Dear colleague,

In an isotropic-mass model, one trial function is enough to guarantee that a screened donor binds an electron when the screening length exceeds the effective Bohr radius. I take your phosphorus donor in silicon as a single positive charge in this model, with a screening length of 10 nm.

**Model and units.** The electron has mass $m$ and moves in a medium of permittivity $\varepsilon$. Its energy is measured from the conduction-band edge, $e>0$ is the elementary charge, and

$$H=-\frac{\hbar^2}{2m}\nabla^2-\frac{e^2}{4\pi\varepsilon r}\,e^{-qr}.$$

The effective Bohr radius is $a=4\pi\varepsilon\hbar^2/(me^2)$ and the energy unit is $E_a=\hbar^2/(ma^2)=e^2/(4\pi\varepsilon a)$. The screening strength is the pure number $Q=qa$, with $q>0$.

The potential vanishes at infinity, so the continuum starts at zero energy. By the min–max theorem, a normalised function with $\langle H\rangle<0$ proves that a bound state exists at or below $\langle H\rangle$.

**The one-function model.** Take $\chi=e^{-r/b}/\sqrt{\pi b^3}$ and write $\beta=b/a$. The kinetic energy is $\hbar^2/(2mb^2)$. The potential energy is

$$-\frac{e^2}{4\pi\varepsilon}\,\frac{4}{b^3}\int_0^\infty r\,e^{-(2/b+q)r}\,dr=-\frac{e^2}{4\pi\varepsilon}\,\frac{4}{b\,(2+qb)^2}.$$

Together,

$$\frac{\langle H\rangle}{E_a}=\frac{1}{2\beta^2}-\frac{4}{\beta(2+Q\beta)^2}.$$

Now fix the radius at $b=2a$. The Hamiltonian in this one-function basis is a $1\times1$ matrix, and its single level is

$$\frac{E_1}{E_a}=\frac18-\frac{1}{2(1+Q)^2}=\frac{(Q-1)(Q+3)}{8(1+Q)^2}.$$

It is negative exactly when $Q<1$.

**Does another radius do better?** For general $\beta$, the energy is negative when $(2+Q\beta)^2<8\beta$. Taking the positive root and completing the square gives

$$Q<\frac{\sqrt{8\beta}-2}{\beta}=1-\left(\sqrt{\frac{2}{\beta}}-1\right)^2.$$

The right side reaches its maximum, 1, at $\beta=2$. Hence some radius gives a negative energy exactly when $qa<1$, and the fixed function with $b=2a$ already has the full range of the 1s family.

**Your donor in numbers.** I use the compiled static dielectric constant 11.7 (300 K, Ioffe Institute) and an assumed isotropic mass of 0.3 electron masses. The energies below belong to this model.

- The effective Bohr radius is 2.06 nm, so $qa=$ 0.206, which is below 1.
- The fixed function, of radius 4.13 nm, gives $E_1=$ −13.0 meV.
- Minimising over the radius gives $b=$ 2.12 nm and an energy of −19.2 meV.

The model's ground state therefore lies at or below the last value. With the same mass and permittivity, binding is guaranteed for every screening length above 2.06 nm.

**Comparison with the full problem.** The condition $qa<1$ is sufficient for binding. To find the true threshold, consider an s state with $u=r\psi$ and $y=qr$. Up to a positive factor, its energy is

$$\int_0^\infty u'^2\,dy-\frac{2}{Q}\int_0^\infty\frac{e^{-y}}{y}\,u^2\,dy,\qquad u(0)=0.$$

It is negative when the ratio

$$\rho[u]=\frac{\int_0^\infty (e^{-y}/y)\,u^2\,dy}{\int_0^\infty u'^2\,dy}$$

exceeds $Q/2$. Higher angular momenta add a positive centrifugal term, so they cannot bind where s states do not. The threshold $Q_c$ is thus twice the largest possible $\rho$.

*From below.* Try $u=1-e^{-y}$. The two integrals are $\ln(4/3)$ and $1/2$, so

$$Q_c\ge 4\ln\frac43.$$

This $u$ tends to a constant and is not normalisable. The function $u\,e^{-\delta y}$ is normalisable for $\delta>0$, and its $\rho$ tends to that of $u$ as $\delta\to0$, because the added kinetic terms vanish in that limit. The bound therefore stands. Its value is 1.151, above 1: between 1 and this value the donor binds although no 1s exponential has negative energy.

The same argument covers combinations of $u_n=(1-e^{-ny})/n$ with $n=1,\dots,7$. The matrices of the two integrals are

$$S_{nm}=\frac{1}{n+m},\qquad V_{nm}=\frac{1}{nm}\ln\frac{(1+n)(1+m)}{1+n+m}.$$

Let $\mu_1\ge\mu_2\ge\dots\ge\mu_7$ be the eigenvalues of $Vc=\mu Sc$. Then $Q_c\ge2\mu_1=$ 1.1906.

*From above.* Write $u(y)=\int_0^y w(s)\,ds$. The numerator of $\rho$ becomes a quadratic form in $w$ with kernel

$$K(s,t)=E_1^{\rm int}(\max(s,t)),\qquad E_1^{\rm int}(y)=\int_y^\infty\frac{e^{-x}}{x}\,dx,$$

and the denominator is $\int w^2\,ds$. The kernel is positive and square-integrable, so it has discrete positive eigenvalues $\lambda_1\ge\lambda_2\ge\dots$, and $Q_c=2\lambda_1$. The sum of their squares is the double integral of $K^2$. Integration by parts, followed by an exchange of the order of integration, gives

$$\sum_i\lambda_i^2=\int_0^\infty 2y\,[E_1^{\rm int}(y)]^2dy=2\int_0^\infty\frac{e^{-t}}{t}\left[1-(1+t)e^{-t}\right]dt=2\ln2-1.$$

Dropping all terms but the first yields the closed bound $Q_c\le2\sqrt{2\ln2-1}=$ 1.243. The min–max theorem also gives $\lambda_i\ge\mu_i$ for $i=1,\dots,7$. Subtracting the known part of the remaining terms sharpens the bound:

$$Q_c\le2\sqrt{2\ln2-1-\sum_{i=2}^{7}\mu_i^2}.$$

Its value is 1.1913. The two bounds fix the threshold at $Q_c=$ 1.19 to two decimals.

**What to conclude from the test.** For $qa<1$, the single function with $b=2a$ certifies a bound state. For $1\le qa<Q_c$, a bound state still exists, but the 1s exponential cannot certify it. For $qa\ge Q_c$, this Hamiltonian has no state of negative energy. Your donor, at $qa=$ 0.206, is in the first range.

The curve peaks at $qa=1$, where the trial radius is $b=2a$, and stays below the true threshold $Q_c$ at every radius. It marks the screening strength at which the 1s exponential of radius $b$ has zero energy: below the curve that function certifies a bound state, and in the gap between the peak and $Q_c$ no 1s exponential does, although the donor still binds. The lower horizontal line is your donor, with a screening length of 10 nm, a dielectric constant of 11.7 and the assumed mass of 0.3 electron masses; it lies well below the peak.

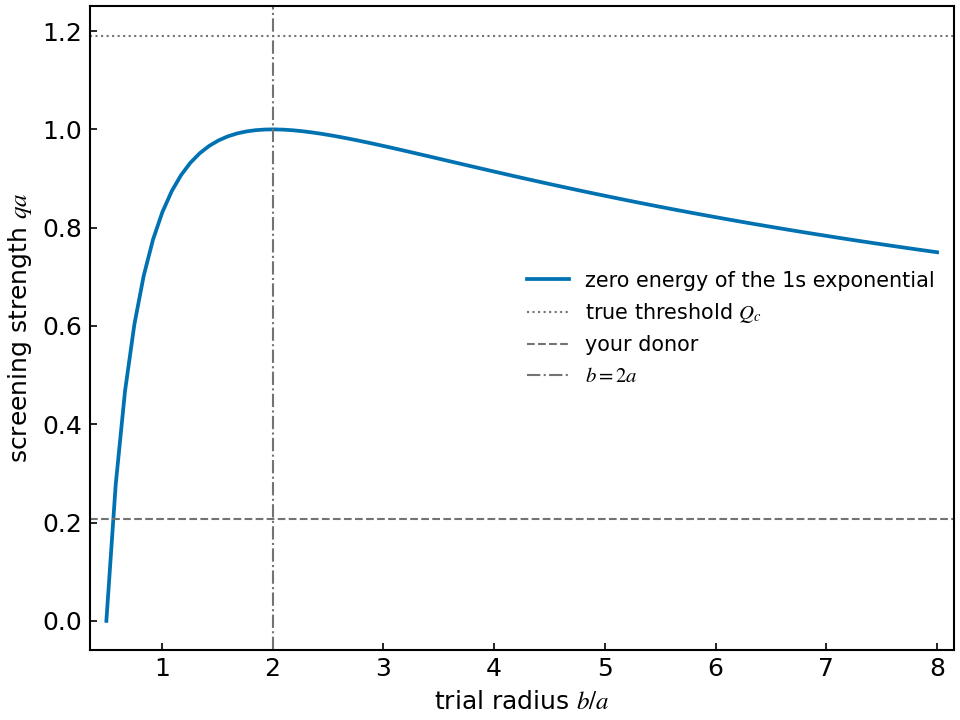

